# Valley Berry curvature, orbital moment and circular dichroism in gated silicene

## 1. Model and conventions

Model of gated silicene: a honeycomb lattice whose two sublattices lie at different heights. A perpendicular gate field shifts them by $\pm U$, and spin-orbit coupling adds $\mp\tau s\lambda$. Valley index $\tau=\pm1$, spin index $s=\pm1$ along $z$, $\lambda>0$. Near each valley

$$H=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\sigma_z,\qquad D=D_{\tau s}=2(U-\tau s\lambda).$$

- $\boldsymbol\sigma$ acts on the sublattices. $H$ conserves $s$.
- $D$ carries a sign; the gap is $|D|$. Take $D\neq0$.
- Energies $\pm\varepsilon$, with $\varepsilon=\sqrt{\hbar^2v^2k^2+D^2/4}$.
- Define $\theta\in[0,\pi]$ by $\cos\theta=D/(2\varepsilon)$, $\sin\theta=\hbar vk/\varepsilon$.
- $c$ and $v$ as state labels mean conduction and valence; $v$ as a factor is the Dirac speed.
- Electron charge $-e$, $e>0$. Velocity operator $\hat v_i=\hbar^{-1}\partial H/\partial k_i$. Here $\partial_i=\partial/\partial k_i$.
- Berry connection $\mathbf A=i\langle u|\nabla_k u\rangle$, curvature $\Omega=\partial_xA_y-\partial_yA_x$.
- Optical elements $P_\eta=m_0\langle c|\hat v_x+i\eta\hat v_y|v\rangle$, $\eta=\pm1$, with $m_0$ the free-electron mass.
- $\eta=+1$ belongs to absorption from a field that turns from $x$ towards $y$.

**Result.** For the conduction band,

$$\Omega_c(k)=-\tau\frac{\hbar^2v^2D}{4\varepsilon^3},\qquad \Omega_c(0)=-\tau\,\mathrm{sgn}(D)\,\frac{2\hbar^2v^2}{D^2},$$

$$m_c(0)=-\tau\,\mathrm{sgn}(D)\,\frac{e\hbar}{2m^*},\qquad m^*=\frac{|D|}{2v^2},$$

$$|P_\eta|^2=m_0^2v^2(1+\eta\tau\cos\theta)^2,\qquad \rho=\frac{|P_+|^2-|P_-|^2}{|P_+|^2+|P_-|^2}=\frac{2\tau\cos\theta}{1+\cos^2\theta}.$$

All three responses are odd in $\tau$ at fixed $D$. Since $D$ depends on $\tau s$, fixed $D$ means that valley and spin are reversed together.

## 2. Route A: explicit spinors

**States.** Write $e^{i\alpha}=(\tau k_x+ik_y)/k$ for $k\neq0$. Then

$$H=\varepsilon\begin{pmatrix}\cos\theta&\sin\theta\,e^{-i\alpha}\\ \sin\theta\,e^{i\alpha}&-\cos\theta\end{pmatrix},$$

$$u_c=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\,e^{i\alpha}\end{pmatrix},\qquad u_v=\begin{pmatrix}\sin\frac\theta2\\ -\cos\frac\theta2\,e^{i\alpha}\end{pmatrix}.$$

**Curvature.** Only the phase of the lower component contributes to the connection:

$$\mathbf A_c=-\sin^2\tfrac\theta2\,\nabla\alpha=-\tfrac12(1-\cos\theta)\nabla\alpha.$$

The curl of $\nabla\alpha$ vanishes for $k\ne0$, so

$$\Omega_c=\tfrac12\,(\nabla\cos\theta\times\nabla\alpha)_z.$$

In polar coordinates of $\mathbf k$,

$$\nabla\cos\theta=-\frac{D\hbar^2v^2k}{2\varepsilon^3}\,\hat{\mathbf k},\qquad \nabla\alpha=\frac{\tau}{k}\,\hat{\boldsymbol\varphi}.$$

The product gives

$$\Omega_c=-\tau\frac{\hbar^2v^2D}{4\varepsilon^3}.$$

This is smooth at $k=0$ and extends there by continuity. With $\varepsilon=|D|/2$ it gives the stated edge value.

**Optical elements.** The operator is

$$\hat v_x+i\eta\hat v_y=v\begin{pmatrix}0&\tau+\eta\\ \tau-\eta&0\end{pmatrix}.$$

Between the two spinors,

$$\frac{P_\eta}{m_0v}=-(\tau+\eta)\cos^2\tfrac\theta2\,e^{i\alpha}+(\tau-\eta)\sin^2\tfrac\theta2\,e^{-i\alpha}.$$

- $\eta=\tau$: the first term survives, with modulus $2\cos^2(\theta/2)=1+\cos\theta$.
- $\eta=-\tau$: the second survives, with modulus $2\sin^2(\theta/2)=1-\cos\theta$.

Both cases are $|P_\eta|^2=m_0^2v^2(1+\eta\tau\cos\theta)^2$. Difference and sum are

$$|P_+|^2-|P_-|^2=4m_0^2v^2\tau\cos\theta,\qquad |P_+|^2+|P_-|^2=2m_0^2v^2(1+\cos^2\theta).$$

Their ratio is $\rho$.

**Orbital moment.** Define the intrinsic moment by the interband part $\boldsymbol\xi$ of the position operator:

$$m_c=-\frac e2\,\mathrm{Re}\,\langle c|\xi_x\hat v_y-\xi_y\hat v_x|c\rangle.$$

From $\hat{\mathbf v}=(i/\hbar)[H,\mathbf r]$ the interband elements obey

$$\mathbf v_{cv}=\frac{2i\varepsilon}{\hbar}\boldsymbol\xi_{cv}\quad\Rightarrow\quad \boldsymbol\xi_{cv}=-\frac{i\hbar}{2\varepsilon}\mathbf v_{cv}.$$

Insert the intermediate state $|v\rangle$ and use $(v_y)_{vc}=(v_y)_{cv}^*$:

$$m_c=-\frac{e\hbar}{2\varepsilon}\,\mathrm{Im}\big[(v_x)_{cv}(v_y)_{cv}^*\big].$$

Expanding $|(v_x)_{cv}\pm i(v_y)_{cv}|^2$ shows

$$|P_+|^2-|P_-|^2=4m_0^2\,\mathrm{Im}\big[(v_x)_{cv}(v_y)_{cv}^*\big].$$

The bracket therefore has imaginary part $v^2\tau\cos\theta$, and

$$m_c(k)=-\tau\frac{e\hbar v^2D}{4\varepsilon^2}=\frac e\hbar\,\varepsilon\,\Omega_c(k).$$

At $k=0$ this is $-\tau e\hbar v^2/D=-\tau\,\mathrm{sgn}(D)\,e\hbar/(2m^*)$.

## 3. Route B: response to three applied fields

No eigenvectors at finite $k$ are used. Write $H=\mathbf d\cdot\boldsymbol\sigma$, with

$$\mathbf d=(\tau\hbar vk_x,\ \hbar vk_y,\ D/2)=\varepsilon\,\mathbf n .$$

The pseudospin vector $\mathbf s=\langle\boldsymbol\sigma\rangle$ precesses:

$$\dot{\mathbf s}=\frac2\hbar\,\mathbf d\times\mathbf s .$$

The conduction state has $\mathbf s=\mathbf n$, the valence state $\mathbf s=-\mathbf n$.

### Electric field: curvature

A weak static field moves the wave vector, $\hbar\dot{\mathbf k}=-e\mathbf E$. Curvature is read from the anomalous term of the semiclassical velocity,

$$\dot{\mathbf r}=\frac1\hbar\nabla_k\varepsilon-\dot{\mathbf k}\times\Omega\hat{\mathbf z}.$$

Set $\mathbf s=\mathbf n+\delta\mathbf s$ with $\delta\mathbf s\perp\mathbf n$. To first order in $\dot{\mathbf k}$,

$$\dot{\mathbf n}=\frac{2\varepsilon}{\hbar}\,\mathbf n\times\delta\mathbf s\quad\Rightarrow\quad \delta\mathbf s=-\frac{\hbar}{2\varepsilon}\,\mathbf n\times\dot{\mathbf n}.$$

The extra velocity is $\delta v_i=\hbar^{-1}\partial_i\mathbf d\cdot\delta\mathbf s$. In $\partial_i\mathbf d=\varepsilon\,\partial_i\mathbf n+\mathbf n\,\partial_i\varepsilon$ the second term is orthogonal to $\delta\mathbf s$. Hence

$$\delta v_x=-\tfrac12\,\partial_x\mathbf n\cdot(\mathbf n\times\partial_y\mathbf n)\,\dot k_y=\tfrac12\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)\,\dot k_y .$$

The anomalous term is $\delta v_x=-\Omega_c\dot k_y$, so

$$\Omega_c=-\tfrac12\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)=-\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2\varepsilon^3}.$$

Here $\partial_x\mathbf d\times\partial_y\mathbf d=\tau\hbar^2v^2\,\hat{\mathbf z}$, and the triple product is $\tau\hbar^2v^2D/2$. The result is again $-\tau\hbar^2v^2D/(4\varepsilon^3)$. For the valence band $\mathbf n\to-\mathbf n$, so $\Omega_v=-\Omega_c$.

### Magnetic field: moment

Take $B>0$ along $z$ and replace $\hbar\mathbf k$ by $\boldsymbol\pi=\mathbf p+e\mathbf A_B$, where $\mathbf A_B$ is the vector potential. Then $[\pi_x,\pi_y]=-i\hbar eB$. Squaring $H$ gives

$$H^2=v^2\boldsymbol\pi^2+\tau\hbar eBv^2\sigma_z+\frac{D^2}4 .$$

$\boldsymbol\pi^2$ has eigenvalues $\hbar eB(2N+1)$, $N=0,1,\dots$

At the conduction edge the zero-field state has $\sigma_z=\mathrm{sgn}(D)$. Its lowest level has $N=0$:

$$E^2=\frac{D^2}4+\hbar eBv^2\,[1+\tau\,\mathrm{sgn}(D)].$$

The positive root belongs to this level in both cases:

- $\tau\,\mathrm{sgn}(D)=-1$: the eigenvalue of $H^2$ is nondegenerate at fixed orbit centre. The state is an eigenstate of $H$ with $E=(D/2)\,\mathrm{sgn}(D)=|D|/2$.
- $\tau\,\mathrm{sgn}(D)=+1$: the state pairs with $N=1$ and opposite $\sigma_z$. $H$ is traceless in this pair, so both roots occur, and the positive one lies in the conduction band.

To first order in $B$, with $\omega_c=eB/m^*=2eBv^2/|D|$,

$$E=\frac{|D|}2+\frac{\hbar\omega_c}2+\tau\,\mathrm{sgn}(D)\,\frac{\hbar\omega_c}2 .$$

Small-$k$ expansion of $\varepsilon$ gives $|D|/2+\hbar^2k^2/(2m^*)$. Its orbital quantisation supplies the first two terms. The third is the energy $-m_c(0)B$ of a moment:

$$m_c(0)=-\tau\,\mathrm{sgn}(D)\,\frac{e\hbar}{2m^*}.$$

### Circular light: dichroism

Let the vector potential be $A_0(\cos\omega t,\ \eta\sin\omega t)$. The coupling is $e\,\hat{\mathbf v}\cdot\mathbf A=\mathbf w\cdot\boldsymbol\sigma$, with

$$\mathbf w=evA_0(\tau\cos\omega t,\ \eta\sin\omega t,\ 0).$$

Rotating $\mathbf k$ about $z$ is equivalent to rotating the pseudospin about $z$ and shifting the phase of the light. So take $\mathbf k$ along $+x$, where $\mathbf n=(\tau\sin\theta,0,\cos\theta)$. Unit vectors normal to $\mathbf n$, with $\mathbf e_1\times\mathbf e_2=\mathbf n$, are

$$\mathbf e_1=(\cos\theta,0,-\tau\sin\theta),\qquad \mathbf e_2=(0,1,0).$$

The transverse drive traces an ellipse:

$$w_1=evA_0\,\tau\cos\theta\cos\omega t,\qquad w_2=evA_0\,\eta\sin\omega t .$$

Split it into two circular motions:

$$w_1+iw_2=\tfrac12evA_0\big[(\tau\cos\theta+\eta)e^{i\omega t}+(\tau\cos\theta-\eta)e^{-i\omega t}\big].$$

Free precession runs as $e^{2i\varepsilon t/\hbar}$ in this plane. At $\hbar\omega=2\varepsilon$ the first motion stays in step with it, with amplitude

$$a_\eta=\tfrac12evA_0\,|\eta+\tau\cos\theta|=\tfrac12evA_0(1+\eta\tau\cos\theta).$$

In the frame turning with this motion, $a_\eta$ is a constant transverse field. Keeping this resonant part, the valence state flips with probability $\sin^2(a_\eta t/\hbar)$, which for weak drive is $(a_\eta t/\hbar)^2$. Absorption is thus proportional to $(1+\eta\tau\cos\theta)^2$, and the normalised difference is $\rho$.

## 4. Spin- and valley-dependent gaps

**Sign of the response.** The common factor is $\tau\,\mathrm{sgn}(D)$.

- $|U|<\lambda$: $\mathrm{sgn}(D)=-\tau s$, so the factor is $-s$. Spin sets the sign.
- $|U|>\lambda$: $\mathrm{sgn}(D)=\mathrm{sgn}(U)$, so the factor is $\tau\,\mathrm{sgn}(U)$. Valley sets the sign.

**Integrated curvature.** Over the whole $k$ plane of one cone,

$$\frac1{2\pi}\int\Omega_v\,d^2k=\frac{\tau D}4\int_0^\infty\frac{\hbar^2v^2k\,dk}{\varepsilon^3}=\frac\tau2\,\mathrm{sgn}(D).$$

For one spin, the two valleys add to $-s$ when $|U|<\lambda$ and to zero when $|U|>\lambda$.

**Fixed photon energy.** Resonance gives $\cos\theta=D/(\hbar\omega)$ for $\hbar\omega>|D|$, so

$$\rho_{\tau s}=\frac{2\tau D\,\hbar\omega}{(\hbar\omega)^2+D^2}.$$

Let the valence bands be full and the conduction bands empty. Since $k\,dk=\varepsilon\,d\varepsilon/(\hbar v)^2$, all cones have the same joint density of states at one $\hbar\omega$ above all gaps. The squared elements can then be added directly. Summing over spin in one valley, or over valleys for one spin,

$$\rho_\tau=\frac{4\tau U\hbar\omega}{(\hbar\omega)^2+4(U^2+\lambda^2)},\qquad \rho_s=-\frac{4s\lambda\hbar\omega}{(\hbar\omega)^2+4(U^2+\lambda^2)}.$$

At $U=0$ the valley signal vanishes while the spin-resolved one remains.

**Numbers.** Assumed model parameters: $\lambda=$ 4 meV and $v=$ 5 × 10⁵ m/s. Two gate settings, $U=$ 1 meV and $U=$ 10 meV, are taken at photon energy 30 meV. The table is for $\tau=+1$; $m_e$ is the electron mass and $\mu_B$ the Bohr magneton.

| $U$ (meV) | $s$ | $D$ (meV) | $m^*/m_e$ | $\Omega_c(0)$ (nm²) | $m_c(0)/\mu_B$ | $\rho_{\tau s}$ |
|---|---|---|---|---|---|---|
| 1 | $+1$ | −6.00 | 0.00211 | 6020 | 474 | −0.385 |
| 1 | $-1$ | 10.0 | 0.00352 | −2170 | −284 | 0.600 |
| 10 | $+1$ | 12.0 | 0.00422 | −1500 | −237 | 0.690 |
| 10 | $-1$ | 28.0 | 0.00985 | −276 | −102 | 0.998 |

At the smaller $U$ the two spins respond with opposite signs; at the larger $U$ with the same sign. The spin-summed signal of valley $\tau=+1$ is 0.124 at the smaller $U$ and 0.880 at the larger.

The two spins of valley $\tau=+1$ respond with opposite signs between $U=-\lambda$ and $U=\lambda$ and with the same sign outside, while their spin-summed signal changes sign only at $U=0$. The curves show $\rho_{\tau s}$ and $\rho_\tau$ against $U$ at fixed $\hbar\omega=$ 30 meV and $\lambda=$ 4 meV.

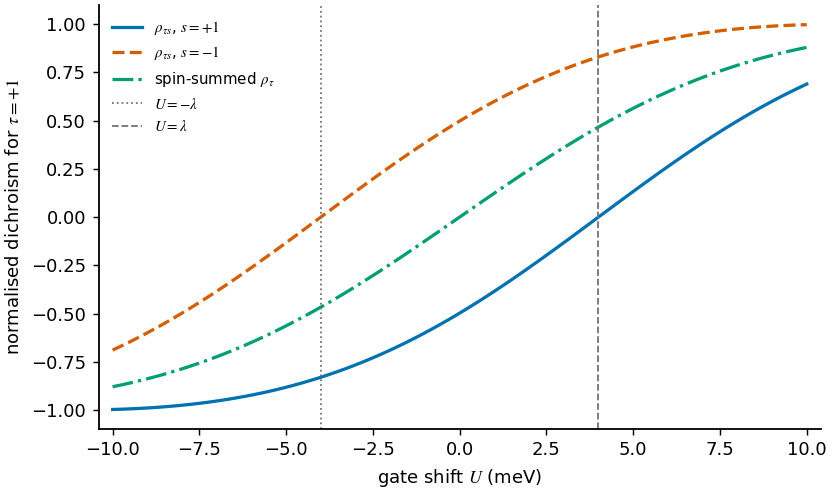

## 5. What each route assumes

**Shared.** The two-band Hamiltonian linear in $\mathbf k$, conserved $s$, $D\neq0$, independent electrons, and light coupled through $\hat{\mathbf v}$ with a spatially uniform field.

**Route A.**

- A phase choice for the spinors, differentiable for $k\neq0$. The curvature does not depend on it.
- The moment is defined by interband position and velocity elements at zero field. This gives $m_c$ at every $k$.
- Absorption is first order in the light field, hence proportional to $|P_\eta|^2$.

**Route B.**

- Curvature: a static force weak enough to keep first order in $\dot{\mathbf k}$, and the semiclassical velocity law.
- Moment: first order in $B$, and an effective-mass energy plus $-m_cB$ at the band edge. This gives $m_c$ at $k=0$.
- Dichroism: resonance, weak drive, and retention of the circular component that turns with the precession.